## Question: How does a locally thinned SiC gate oxide set the Weibull slope and the early-failure time?

I am modelling a gate oxide on 4H-SiC that is thinned at some spots. Outside the spots a breakdown path has to cross the nominal oxide thickness. Inside them it has to cross an equivalent path of only 10 nm. I want to describe breakdown at constant gate voltage with a percolation cell model.

**Given geometry**

- equivalent path in the thinned spots: $d$ = 10 nm
- total area of the thinned spots on one device: $A$ = 5 × 10⁻⁷ cm²
- nominal thickness outside the spots: $d_{\rm out}$ = 40 nm
- oxide area outside the spots: $A_{\rm out}$ = 0.01 cm²

**Assumed model parameters**

- edge of a cubic cell: $a$ = 1 nm
- exponent of the cell failure law: $m$ = 0.4
- time scale of the cell failure law in the thinned spots: $\tau$ = 10⁹ s

**Premises**

- The oxide is divided into straight columns of cells that run from the semiconductor to the gate.
- Each cell in a thinned spot has failed by time $t$ with probability $p(t)=(t/\tau)^m$, for $0\le t\le\tau$. All cells fail independently of each other.
- A column conducts once all its cells have failed, and the first conducting column is the breakdown of the device.
- Outside the spots the field is lower, and I assume that the cell failure probability there is at most $p(t)$.

My questions:

1. Why should the plot of $\ln[-\ln(1-F)]$ against $\ln t$ be a straight line, where $F(t)$ is the fraction of devices broken down by time $t$, and what is its slope?
2. What are the slope, the characteristic time $t_{\rm c}$ at which $F=1-1/e$, and the time $t_F$ at which $F$ = 0.0001?
3. What changes if the equivalent path is 8 nm, with the gate voltage lowered so that $\tau$ and $m$ in the spots stay the same?
4. By what factor would the area of the 10 nm spots have to grow to do the same damage to $t_F$ as that loss of thickness?
5. Does the surrounding oxide of nominal thickness matter for the result in question 2?

---

## Answer

The slope is $\beta=md/a$: the number of cells in a column, multiplied by the exponent of the single-cell law. The area shifts the line without changing its slope. The thickness changes the slope, and through it all the failure times.

### 1. From one cell to the device

A column in a thinned spot contains $n=d/a$ cells, and the spots contain $N=A/a^2$ columns. Both are pure numbers, and $n$ has to be a whole number.

A column conducts when all $n$ cells have failed. The cells are independent, so their probabilities multiply:

$$q(t)=p(t)^n=\left(\frac{t}{\tau}\right)^{nm}.$$

Parts 1 to 4 count breakdown in the thinned spots alone, and part 5 adds the surrounding oxide. The spots survive if none of their $N$ columns conducts. The columns are independent too, so

$$1-F(t)=\left[1-q(t)\right]^N .$$

Take the logarithm and call the result the cumulative hazard $H$:

$$H(t)\equiv-\ln[1-F(t)]=-N\ln[1-q(t)] .$$

To simplify the logarithm, write it as an integral:

$$-\ln(1-q)=\int_0^q\frac{ds}{1-s}.$$

On the interval of integration the integrand lies between $1$ and $1/(1-q)$. Therefore

$$q\;\le\;-\ln(1-q)\;\le\;\frac{q}{1-q}. \tag{1}$$

For $q\ll1$ the two bounds merge, and $H=Nq$ to leading order. One more logarithm gives

$$\boxed{\;\ln[-\ln(1-F)]=\ln\frac{A}{a^2}+\frac{md}{a}\ln\frac{t}{\tau}\;} \tag{2}$$

This is a straight line in $\ln t$ with Weibull slope

$$\beta=nm=\frac{md}{a}.$$

The condition for the line is that the *column* probability $q=p^n$ is small. The cell probability $p$ may be much larger than $q$, because it enters only through its $n$-th power.

**How straight is the line?** Differentiating $\ln H$ with $H=-N\ln(1-q)$ gives the local slope

$$\frac{d\ln H}{d\ln t}=\beta\,\frac{q}{-(1-q)\ln(1-q)} .$$

By (1), this lies between $\beta$ and $\beta/(1-q)$. Also by (1), the true curve for the spots lies above line (2) by at most $-\ln(1-q)$. Both deviations vanish as $q\to0$.

### 2. Slope and failure times for the given path

The counts are

- $n$ = 10 nm / 1 nm = 10 cells per column,
- $N$ = 5.00 × 10⁷ nm² / (1 nm)² = 5.00 × 10⁷ columns.

The slope is

$\beta$ = 0.4 × 10 nm / 1 nm = **4**.

To get a failure time, set $Nq=H$ and solve for $t$:

$$t(H)=\tau\left(\frac{H}{N}\right)^{1/\beta}
=\tau\left(\frac{a^2H}{A}\right)^{a/(md)} . \tag{3}$$

The ratio $a^2/A$ is dimensionless, as is the exponent $a/(md)$, so $t$ carries the unit of $\tau$.

**Characteristic time.** $F=1-1/e$ means $H=1$, and hence $t_{\rm c}=\tau N^{-1/\beta}$:

$t_{\rm c}$ = 10⁹ s × (5.00 × 10⁷)^(−1/4) = **1.19 × 10⁷ s**.

**Early-failure time.** For $F$ = 0.0001 the hazard is $H_F=-\ln(1-F)$ = 1.00 × 10⁻⁴. Equation (3) gives

$t_F$ = 10⁹ s × (1.00 × 10⁻⁴ / 5.00 × 10⁷)^(1/4) = **1.19 × 10⁶ s**.

**Check of the approximation.** At $t_{\rm c}$ the cell probability is $p$ = 0.170, while the column probability is $q=1/N$ = 2.00 × 10⁻⁸. The true curve therefore lies above the line by at most 2.00 × 10⁻⁸ in $\ln H$. Since its local slope is at least $\beta$, the true $\ln t_{\rm c}$ is lower than the calculated one by at most this number divided by $\beta$, which is 5.00 × 10⁻⁹. At $t_F$ the column probability is smaller still, because $q=H_F/N$ and $H_F<1$.

### 3. A thinner path

Taking the logarithm of (3) gives the thickness law at fixed $\tau$, $m$, $a$ and $A$:

$$\ln\frac{\tau}{t(H)}=\frac{a}{md}\,\ln\frac{A}{a^2H}. \tag{4}$$

The logarithmic distance between $\tau$ and the failure time is inversely proportional to $d$. For the 8 nm path, the slope becomes

$\beta$ = 0.4 × 8 nm / 1 nm = 3.20.

Putting this slope into (3), with the same $N$ and $\tau$, gives the second row:

| equivalent path | slope $\beta$ | $t_{\rm c}$ | $t_F$ | $t_{\rm c}/t_F$ |
|---|---|---|---|---|
| 10 nm | 4 | 1.19 × 10⁷ s | 1.19 × 10⁶ s | 10.0 |
| 8 nm | 3.20 | 3.93 × 10⁶ s | 2.21 × 10⁵ s | 17.8 |

The thinner path has two effects:

- The characteristic time falls by a factor of 3.03.
- The early-failure time falls by a factor of 5.38, which is more.

The difference follows from (4). Differentiating with respect to $d$ gives

$$\frac{\partial\ln t(H)}{\partial d}=\frac{a}{md^2}\,\ln\frac{A}{a^2H}. \tag{5}$$

A smaller $H$ makes the logarithm larger, so earlier percentiles are more sensitive to thickness. At $d$ = 10 nm, the derivative is 0.443 nm⁻¹ for $t_{\rm c}$ and 0.673 nm⁻¹ for $t_F$. These are local rates. The table uses (3) directly, because the factor $1/d^2$ grows while the path becomes thinner.

The last column of the table shows the same effect as a spread. Equation (3) gives $t_{\rm c}/t_F=H_F^{-1/\beta}$, which grows when $\beta$ falls.

### 4. Thickness loss expressed as area

Let $d_1$ = 10 nm and $d_2$ = 8 nm. Keep the path at $d_1$ and enlarge the area from $A$ to $gA$. Equation (3) then gives

$$t=\tau\left(\frac{H_F}{gN}\right)^{a/(md_1)} .$$

This has to equal the early-failure time of the thinner path with the original area:

$$\left(\frac{H_F}{gN}\right)^{a/(md_1)}=\left(\frac{H_F}{N}\right)^{a/(md_2)} .$$

Raise both sides to the power $md_1/a$ and solve for $g$:

$$g=\left(\frac{N}{H_F}\right)^{d_1/d_2-1}. \tag{6}$$

The exponent $m$ and the time scale $\tau$ have dropped out. With the numbers,

$g$ = (5.00 × 10⁷ / 1.00 × 10⁻⁴)^(10 nm / 8 nm − 1) = **841**.

The thinned area would have to grow from 5 × 10⁻⁷ cm² to 4.20 × 10⁻⁴ cm² to lower $t_F$ as much as the loss of 2 nm does.

Time $t$ is the variable in this plot of line (2), drawn for the 10 nm path with areas $A$ and $gA$ and for the 8 nm path with area $A$, all at fixed $\tau$ = 10⁹ s, $m$ = 0.4 and $a$ = 1 nm. Enlarging the area moves the line up without changing its slope, whereas thinning the path makes the line flatter. The lines for the enlarged area and the thinner path cross at $F$ = 0.0001, so the two kinds of damage are equal only there.

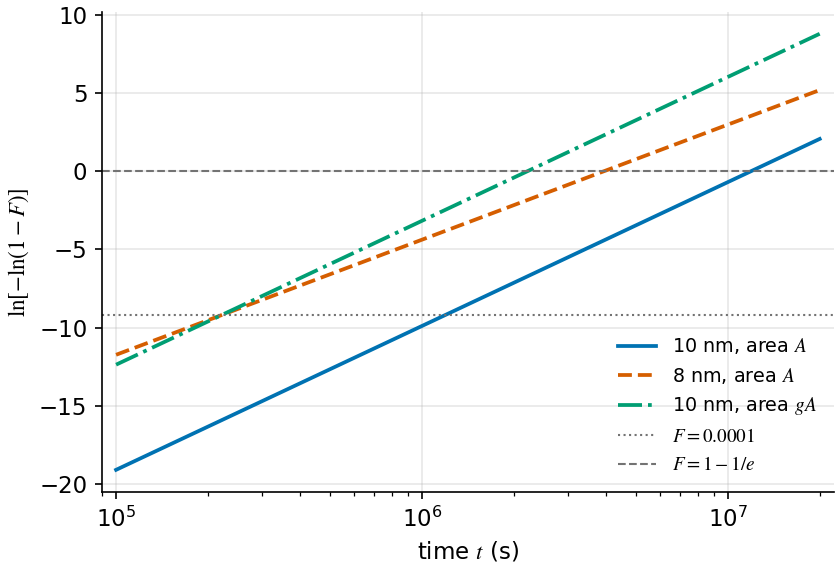

### 5. The surrounding oxide

The columns outside the spots are further independent ways to fail. Survival probabilities multiply, so hazards add:

$$H_{\rm total}=H+H_{\rm out}.$$

Outside there are $N_{\rm out}=A_{\rm out}/a^2$ = 1.00 × 10¹² columns with $n_{\rm out}=d_{\rm out}/a$ = 40 cells each. The cell failure probability there is at most $p$. The upper bound in (1) for the outside and the lower bound for the spots give

$$\frac{H_{\rm out}}{H}\le\frac{N_{\rm out}}{N}\,\frac{p^{\,n_{\rm out}-n}}{1-p^{\,n_{\rm out}}}. \tag{7}$$

The right-hand side increases with $p$, and hence with time. Its value at $t_{\rm c}$ therefore covers all earlier times, including $t_F$. With $p$ = 0.170 it is

$H_{\rm out}/H$ ≤ 1.60 × 10⁻¹⁹.

The outside area is larger by a factor of 20000, but each of its columns needs 30 additional failed cells. In this model the surrounding oxide therefore leaves the times in part 2 unchanged to the figures shown.

### Result

For the 10 nm path, the model gives $\beta$ = 4, $t_{\rm c}$ = 1.19 × 10⁷ s and $t_F$ = 1.19 × 10⁶ s. These values rest on the assumed $a$, $m$ and $\tau$. The formulas behind them require independent cells, straight columns, a power law for cell failure and $p^n\ll1$.